# Choosing a window width if the oxide stress is halved

A strain-sensitive device sits on bare silicon, in the middle of a long window etched through an oxide film. The oxide is under a compressive stress of 300 MPa. At each edge of the window it pushes inwards on the silicon, so the device is squeezed from both sides. Suppose the device can accept at most 5 MPa of this compression over its whole width. How wide must the window be, and how much space would a less stressed oxide save?

The figure below answers the first question for 300 MPa. It comes from an elastic model in which silicon is isotropic and each oxide edge acts as a force along a line. The change considered here is a film stress of 150 MPa instead of 300 MPa, with the oxide thicknesses and the 5 MPa limit left as they are.

**Prediction.** In panel (a), every curve keeps its horizontal position and drops to half its height. In panel (b), the boundary for 0.1 µm oxide moves onto the line now drawn in dashed blue, and the boundary for 0.2 µm oxide moves onto the line now drawn in solid orange. The boundary for 0.05 µm oxide moves to a new position further left, starting at a window width of about 4 µm.

The reason is that the film enters the model only through its edge force, which is stress times thickness. For 0.1 µm oxide, the force per length of edge is now $300\ \text{MPa}\times0.1\ \text{µm}=30\ \text{N/m}$. At 150 MPa it would be 15 N/m, the same as for a film half as thick at the original stress.

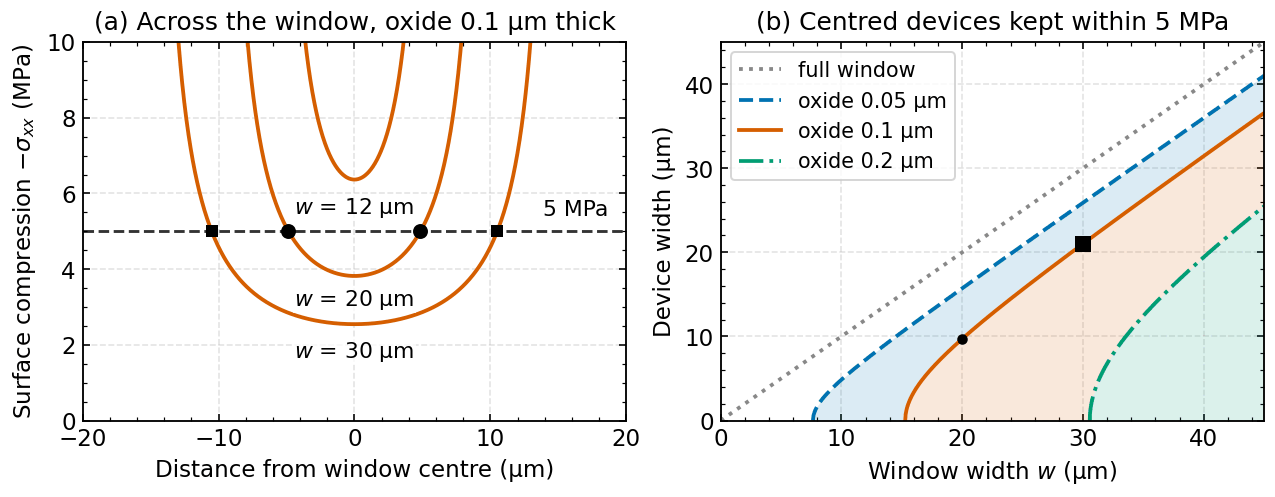

## Reading the new result from the old curves

Halving the curves in panel (a) under a fixed limit gives the same crossings as keeping the curves and doubling the limit. The doubled limit is 10 MPa, which is the top of the frame. The places where the orange curves leave the panel are therefore the predicted edges of the usable strip.

Take the 30 µm window. Its curve leaves the frame at about 13 µm on either side of the centre, so the predicted device width is about 26 µm. Panel (b) gives the same answer: go up from $w=30$ µm, past the black square, to the dashed blue line.

The 12 µm window changes more. Its curve now stays above the 5 MPa line everywhere, so no device fits, however small. With the less stressed oxide, the compression at its centre should fall from about 6.4 to 3.2 MPa, and a usable strip opens. Its width is the distance between the two points where the innermost curve meets the top of the frame.

## What the lower stress buys

Half the stress does not mean half the window, except for a vanishingly small device. In panel (b), compare the solid orange and dashed blue lines along a horizontal line, at a fixed device width. At the bottom axis they are about 7.6 µm apart. At a device width of 20 µm, the gap is only about 5 µm.

The two ends of this trend have simple causes. At the centre of a window of width $w$, both edges contribute equally, and the compression is $8F/(\pi w)$, where $F$ is the edge force per length. Half the force then allows half the width. In a very wide window, each side of the device feels mainly the nearer edge, whose compression at distance $d$ is $2F/(\pi d)$. Keeping this at 5 MPa needs a margin of

$$d=\frac{2\times30\ \text{N/m}}{\pi\times5\ \text{MPa}}\approx3.8\ \text{µm}$$

on each side at the present stress, and 1.9 µm at half the stress. However wide the device, the saving in window width therefore approaches 3.8 µm in total and does not grow with the device.

## Making the choice

For 0.1 µm oxide, find your device width on the vertical axis of panel (b) and move right. The solid orange line gives the smallest window at 300 MPa; the dashed blue line gives the predicted one at 150 MPa. Then weigh the gap against the cost of changing the film:

- **Many small devices on a crowded chip:** the lower stress is worth most, since it can remove up to half of each window's width.
- **A few wide devices:** the saving is a few micrometres per window, and widening the window may be the cheaper solution.
- **An oxide that must be 0.2 µm thick:** use the dash-dotted green line for 300 MPa and the solid orange line for 150 MPa. Here the lower stress makes up for the doubled thickness.

The stress that counts is the one at the device's working temperature, because much of the compression in a thermal oxide can arise during cooling.

These widths apply to a shallow device that stays many film thicknesses from the oxide and far from the ends of the window. The oxide on either side must be much wider than the window, and the wafer much thicker than both. Under these conditions the model somewhat overestimates the compression: a real film relaxes near its edge, and the crystal anisotropy of silicon lowers the stress by about 6% for a ⟨110⟩ edge on a (001) wafer. A window chosen from the lines is thus slightly wider than the edge stress alone requires. Stress from packaging or other films has to be counted separately within the 5 MPa.